**Result annotated.** An oxide of thickness $L=t_\mathrm{ox}$ separates a silicon interface at $x=0$ from a gate at $x=L$. With $K=k_FN_0/k_R$, the density $N(t)$ of interface traps follows

- $N=k_FN_0t$ at early times;
- $N=(2KDt/L)^{1/2}$ at late times, if the gate absorbs atomic hydrogen;
- $N\propto t^{1/3}$ at late times, if the gate absorbs H$_2$;
- $N=(KL)^{1/2}$ at late times, if the gate reflects.

The comments below supply the premises, the proofs and the conditions.

**1. On the symbols.** $N$ and $N_0$ are areal densities of broken bonds and of initially passivated bonds. $H(x,t)$ is the volume concentration of atomic hydrogen in the oxide, and $H_0(t)=H(0,t)$. A dot means $d/dt$. The constant $k_F$ is in s$^{-1}$, $k_R$ in cm$^3$ s$^{-1}$ and $D$ in cm$^2$ s$^{-1}$, so $K$ is in cm$^{-5}$.

**2. On the premises.** Each broken bond releases one hydrogen atom, which enters the oxide and diffuses with constant $D$, without drift or trapping:

$$\dot N=k_F(N_0-N)-k_RNH_0,\qquad \partial_tH=D\,\partial_x^2H,\qquad \dot N=-D\,\partial_xH\big|_{x=0}.$$

At the start $N=0$ and $H=0$. An absorbing gate means $H(L,t)=0$, a reflecting one $\partial_xH(L,t)=0$. The solution is taken as smooth for $t>0$.

**3. On "traps are generated".** That $N$ grows throughout is a consequence of the premises. Initially $\dot N=k_FN_0>0$. Suppose $\dot N$ first vanishes at $t_1$.

- Up to $t_1$ hydrogen flows into the film at $x=0$, so $H\ge0$ by the maximum principle.
- The gradient $w=\partial_xH$ also obeys the diffusion equation. It satisfies $w(0,t)=-\dot N/D\le0$, and $w(L,t)\le0$ for either gate. Hence $w\le0$ in the film.
- At $t_1$ the maximum $w=0$ is reached at $x=0$. Hopf's boundary-point lemma gives $\partial_xw<0$ there, so $\dot H_0=D\,\partial_x^2H<0$.
- Differentiating the rate equation at $t_1$, where $\dot N=0$, gives $\ddot N=-k_RN\dot H_0>0$.

A positive $\dot N$ that falls to zero at $t_1$ needs $\ddot N\le0$, which is a contradiction. So $\dot N>0$, and $H$ does not increase towards the gate. Since $H_0\ge0$, the rate equation also gives $N<N_0$. Written as

$$NH_0=K\left(1-\frac N{N_0}\right)-\frac{\dot N}{k_R},$$

it gives the bound $H_0\le K/N$.

**4. On "at early times".** Dropping the negative terms of the rate equation gives $N\le k_FN_0t$. For a lower bound with an absorbing gate, compare the film with a half space that receives the same flux. The half space has the larger $H$, by the maximum principle, because its concentration at $x=L$ is not negative. Its surface response to a unit pulse is $1/\sqrt{\pi Dt}$, so

$$H_0\le\int_0^t\frac{\dot N(s)\,ds}{\sqrt{\pi D(t-s)}}\le2k_FN_0\sqrt{\frac{t}{\pi D}}.$$

Inserting both bounds in the rate equation and integrating gives

$$k_FN_0t\left[1-\frac{k_Ft}2-\frac25\left(\frac t{t_r}\right)^{3/2}\right]\le N\le k_FN_0t,\qquad t_r=\left(\frac{\sqrt{\pi D}}{2k_Rk_FN_0}\right)^{2/3}.$$

"Early" therefore means $t\ll t_r$ and $t\ll1/k_F$. For a reflecting gate the initial slope is the same, because $H_0$ starts from zero.

**5. On the time before the gate matters.** Take a half space, $N\ll N_0$ and $\dot N\ll k_FN_0$, so that $NH_0=K$. Try $N=At^{1/4}$. The surface integral of comment 4 gives

$$H_0=\frac{A}{4\sqrt{\pi D}}\,B\!\left(\tfrac14,\tfrac12\right)t^{-1/4},$$

where $B$ is the beta function. The condition $NH_0=K$ then fixes $A$:

$$N=\left[\frac{4\sqrt\pi}{B(1/4,1/2)}\right]^{1/2}K^{1/2}(Dt)^{1/4}.$$

The numerical prefactor is 1.16. Extrapolated, this line meets $(2KDt/L)^{1/2}$ at $t=$ 0.457 $L^2/D$.

**6. On "the profile becomes linear".** The late law needs no assumed profile. For an absorbing gate define the weighted hydrogen content

$$M=\int_0^L\left(1-\frac xL\right)H\,dx.$$

Differentiate under the integral, insert the diffusion equation and integrate by parts twice. The weight vanishes at $L$, and so does $H$, which leaves

$$\dot N=\dot M+\frac{D}{L}H_0.$$

The linear-profile flux $DH_0/L$ thus differs from $\dot N$ by $\dot M$, whose effect can be bounded.

**7. On the square root.** Multiply this identity by $N$, insert $NH_0$ from comment 3 and integrate from zero:

$$\frac{N^2}2+\frac{D}{k_RL}N+\frac{KD}{LN_0}\int_0^tN\,ds=\frac{KDt}L+r,\qquad r=\int_0^tN\dot M\,ds.$$

By parts, $r=NM-\int_0^N M\,dN'$, where $N'$ runs over the earlier values of $N$. Since $H\le H_0\le K/N$, the weight gives $0\le M\le KL/(2N)$. Conservation of hydrogen gives $M\le N$. Use $M\le N'$ below $N'=\sqrt{KL/2}$ and $M\le KL/(2N')$ above it. Then, for $N^2\ge KL/2$,

$$-\frac{KL}4\left[1+\ln\frac{2N^2}{KL}\right]\le r\le\frac{KL}2.$$

Division by $KDt/L$ turns the balance into

$$N^2=\frac{2KDt}L\,(1-\epsilon_1-\epsilon_2+\epsilon_3),$$

$$\epsilon_1=\frac N{k_FN_0t},\qquad0\le\epsilon_2\le\frac N{N_0},\qquad-\frac{L^2}{4Dt}\left[1+\ln\frac{2N^2}{KL}\right]\le\epsilon_3\le\frac{L^2}{2Dt}.$$

**8. On "for $t\gg L^2/D$".** This condition, with its logarithm, removes $\epsilon_3$. Two more are needed. The trap density must lie far below the reaction line, $N\ll k_FN_0t$, and far below the supply of bonds, $N\ll N_0$. Under all three,

$$N=\left(\frac{2KDt}L\right)^{1/2}.$$

With this law inserted, the first extra condition reads $t\gg2D/(Lk_Rk_FN_0)$.

**9. On "fast sink".** Let the gate take up hydrogen at a finite speed $v$, so that $-D\,\partial_xH=vH$ at $x=L$. Replace the weight by $1-x/\Lambda$ with $\Lambda=L+D/v$. The boundary terms at $L$ cancel, and

$$\dot N=\dot M+\frac D\Lambda H_0.$$

The argument of comment 3 still holds, since $w(L,t)=-vH(L,t)/D\le0$. The weight is at most 1, so $M\le KL/N$, and the remainder again grows at most logarithmically in $N$. The late law becomes $N=(2KDt/\Lambda)^{1/2}$. A fast sink is therefore one with $v\gg D/L$.

**10. On the exponent for H$_2$.** New premises are needed. At the interface $2\mathrm H\rightleftharpoons\mathrm H_2$ is in equilibrium, so the H$_2$ concentration $C$ obeys $C(0,t)=\kappa H_0^2$. Hydrogen is stored and transported as H$_2$, with diffusion constant $D_2$. Bond breaking is balanced with $N\ll N_0$, so $H_0=K/N$. The gate imposes $C(L,t)=0$, $N$ does not decrease in time, and $C$ does not increase towards the gate.

Each molecule carries two atoms. With $M_2=2\int_0^L(1-x/L)\,C\,dx$, the steps of comment 6 give

$$\dot N=\dot M_2+\frac{2D_2}LC(0,t)\quad\Rightarrow\quad N^2\dot N=\frac{2\kappa D_2K^2}L+N^2\dot M_2.$$

Here $0\le N^2M_2\le\kappa K^2L$. Integrate from a time at which $N=N_s>0$ and the premises hold. By parts, the last term contributes at most $\kappa K^2L\,[1+2\ln(N/N_s)]$ in magnitude, while the first grows in proportion to time. Hence, at late times,

$$N=\left(\frac{6\kappa D_2K^2t}L\right)^{1/3}.$$

**11. On "saturation".** Return to atomic hydrogen. With a reflecting gate all released hydrogen stays in the film, so $\int_0^LH\,dx=N$. Define $P=\int_0^L\frac{(L-x)^2}{2L}H\,dx$. Two integrations by parts give

$$D\left(H_0-\frac NL\right)=\frac L2\dot N-\dot P.$$

The left side is not negative, because $H$ is largest at $x=0$. Since $N$ increases and stays below $N_0$, it has a limit $N_\infty$. As $P\ge0$, the time integral of $D(H_0-N/L)$ is at most $LN_\infty/2$.

Now write the rate equation in terms of the shortfall $S=1-N/N_0-N^2/(KL)$:

$$k_FN_0S=\dot N+k_RN\left(H_0-\frac NL\right).$$

The right side is not negative, and its time integral is finite. $S$ decreases as $N$ grows, so it must tend to zero:

$$N_\infty^2=KL\left(1-\frac{N_\infty}{N_0}\right),\qquad N_\infty=\sqrt{KL+\left(\frac{KL}{2N_0}\right)^2}-\frac{KL}{2N_0}.$$

For $KL\ll N_0^2$ this is $(KL)^{1/2}$. The same integral bounds the time to saturation. Because $S$ decreases, $tS(t)\le\int_0^tS\,ds$, and with $N_\infty^2\le KL$

$$S(t)\le\frac1t\left(\frac{N_\infty}{k_FN_0}+\frac{L^2}{2D}\right).$$

Saturation is thus assured once $t$ is long compared with both $N_\infty/(k_FN_0)$ and $L^2/(2D)$.

**12. On "replace $N_0$ by $N_0-N$".** In comment 11 the replacement appears as the factor $1-N_\infty/N_0$. For the absorbing gate, substitute $H_0=(L/D)(\dot N-\dot M)$ in the rate equation and drop $\dot M$. With $n=N/N_0$ and $\beta=k_RLN_0/D$,

$$(1+\beta n)\,\dot n=k_F(1-n)\quad\Rightarrow\quad k_Ft=-(1+\beta)\ln(1-n)-\beta n.$$

For $n\ll1$ and $\beta n\gg1$ this returns $n^2=2k_Ft/\beta$, which is the square-root law.

**13. On the size of the numbers.** Consider a model of a 2 nm SiO$_2$ film under a poly-Si gate, with the gate assumed to be a fast sink for atomic hydrogen, $H(L,t)=0$. The remaining parameters are assumed too: $D=$ 10⁻¹⁴ cm$^2$ s$^{-1}$, $k_F=$ 10⁻³ s$^{-1}$, $k_R=$ 2 × 10⁻¹⁶ cm$^3$ s$^{-1}$ and $N_0=$ 5 × 10¹² cm$^{-2}$. The stress time is 10⁵ s.

These give $K=$ 2.50 × 10²⁵ cm$^{-5}$, $t_r=$ 0.199 s and $L^2/D=$ 4.00 s. The stress time is far longer than both times. The square-root law yields

$$N=\left(\frac{2KDt}{L}\right)^{1/2}:$$

5.00 × 10¹¹ cm$^{-2}$.

The balance of comment 7 shows how far this can be trusted within the model. Its upper limit follows from $N^2\le2KDt/L+KL$. Inserting that limit in the bounds on the corrections gives $\epsilon_1\le$ 0.00100, $\epsilon_2\le$ 0.100 and $\epsilon_3\ge-$1.25 × 10⁻⁴. The solution of the full equations therefore lies between 4.74 × 10¹¹ and 5.00 × 10¹¹ cm$^{-2}$. Bond depletion has the largest of these bounds. The depletion formula of comment 12 gives 4.83 × 10¹¹ cm$^{-2}$, inside this interval.

If the same gate reflected, $N$ would saturate at 2.24 × 10⁹ cm$^{-2}$. In this model the sink thus raises the trap density at the end of the stress by a factor of 216.

The early line crosses the $t^{1/4}$ law at 0.26 s, and the $t^{1/4}$ law crosses the square-root law at 1.8 s, so the half-space regime is short in this film. Beyond $L^2/D$ the square-root law for the absorbing gate keeps rising above the saturation level of the reflecting one. Plotted are the limiting laws for $N(t)$, each extended beyond its own range, with $L$, $D$, $k_F$, $k_R$ and $N_0$ fixed at the values of this comment.

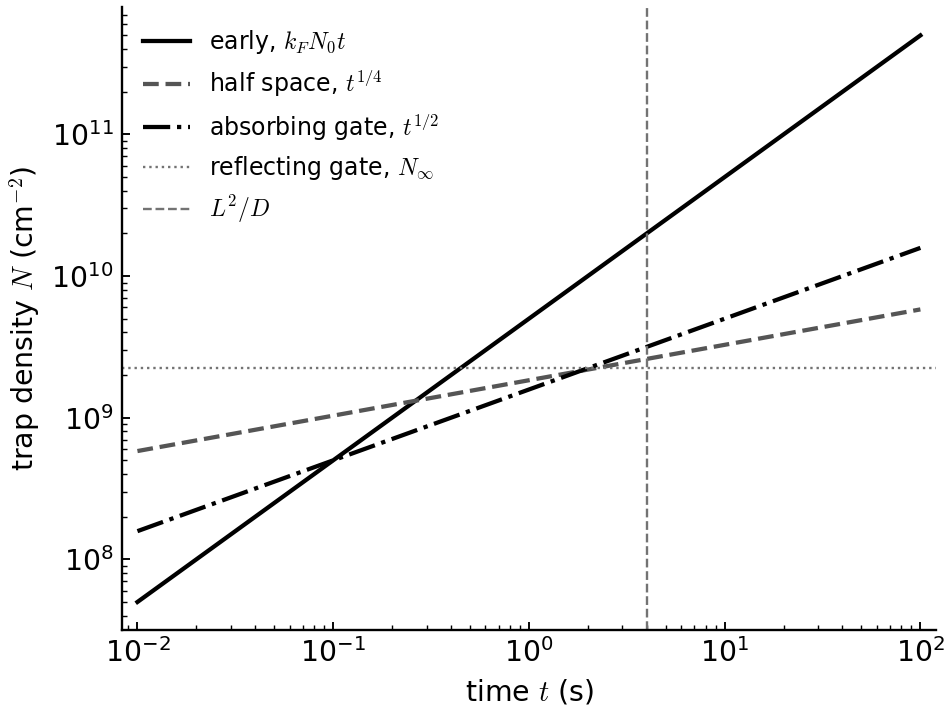

